How much can an interpolated LO frequency change at one fixed wave vector when only the supercell grows? Take a model polar crystal of the CsCl structure, with springs and point charges, whose phonons are interpolated from an $N\times N\times N$ supercell by the mixed-space method. Fix $\mathbf q=(2\pi/a)(0.025,\,0.025,\,0)$. Raising $N$ then moves the point outward along the dashed line, where the colour gives the error in $\mu\omega_{\rm LO}^2$ ($\mu$ is the reduced mass).

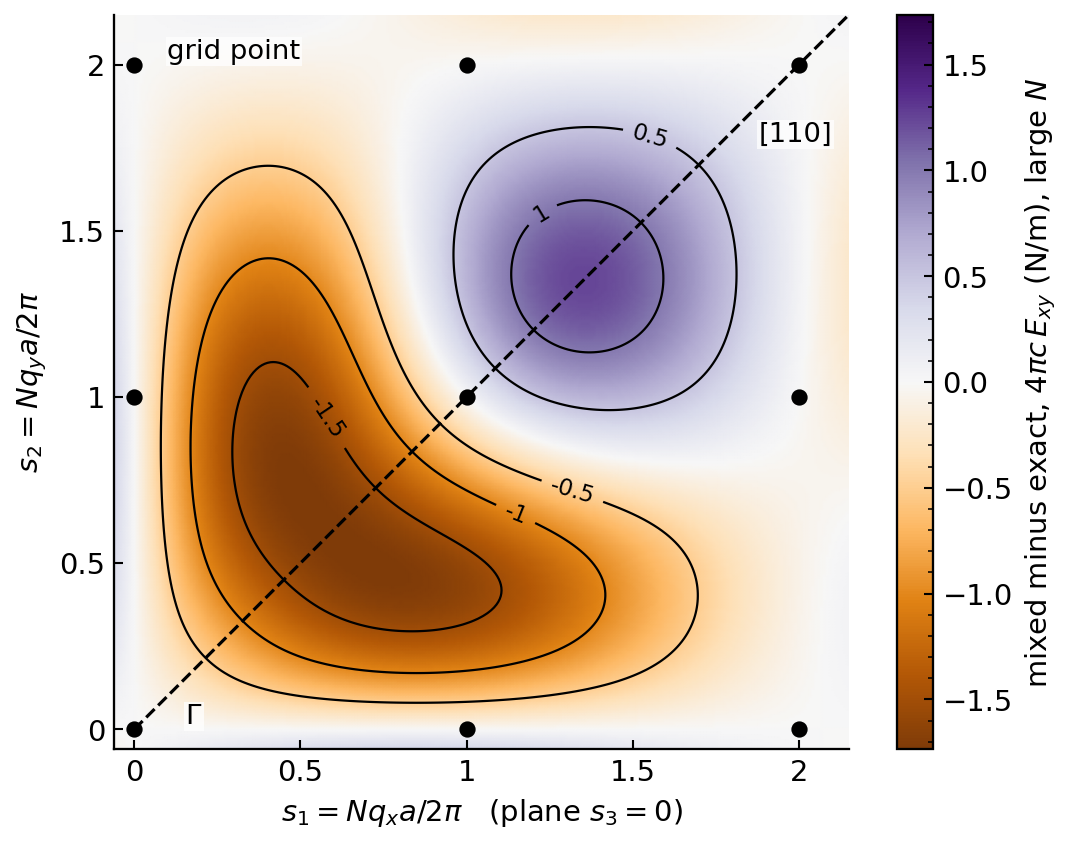

For $N=20$ the point is at $s_1=s_2=0.5$, inside the $-1.5$ contour: about $-1.6\pm0.1$ N/m. For $N=54$ it is at $1.35$, near the centre of the purple patch: about $+1.2\pm0.1$ N/m. The exact frequency is the same in both cases, so the interpolated $\mu\omega^2$ rises by $2.8\pm0.2$ N/m.

With $\omega_{\rm LO}\approx206$ cm⁻¹ and $\mu\omega_{\rm LO}^2\approx57.8$ N/m near $\Gamma$,

$$\Delta\omega\approx\frac{206\times2.8}{2\times57.8}\approx5.0\pm0.4\ \text{cm}^{-1}.$$

The larger cell has replaced an underestimate by an overestimate. Now place $N=40$ on the same line: what lies at that point shows why this intermediate cell gives the right frequency, and why that success doesn't carry over to $N=54$.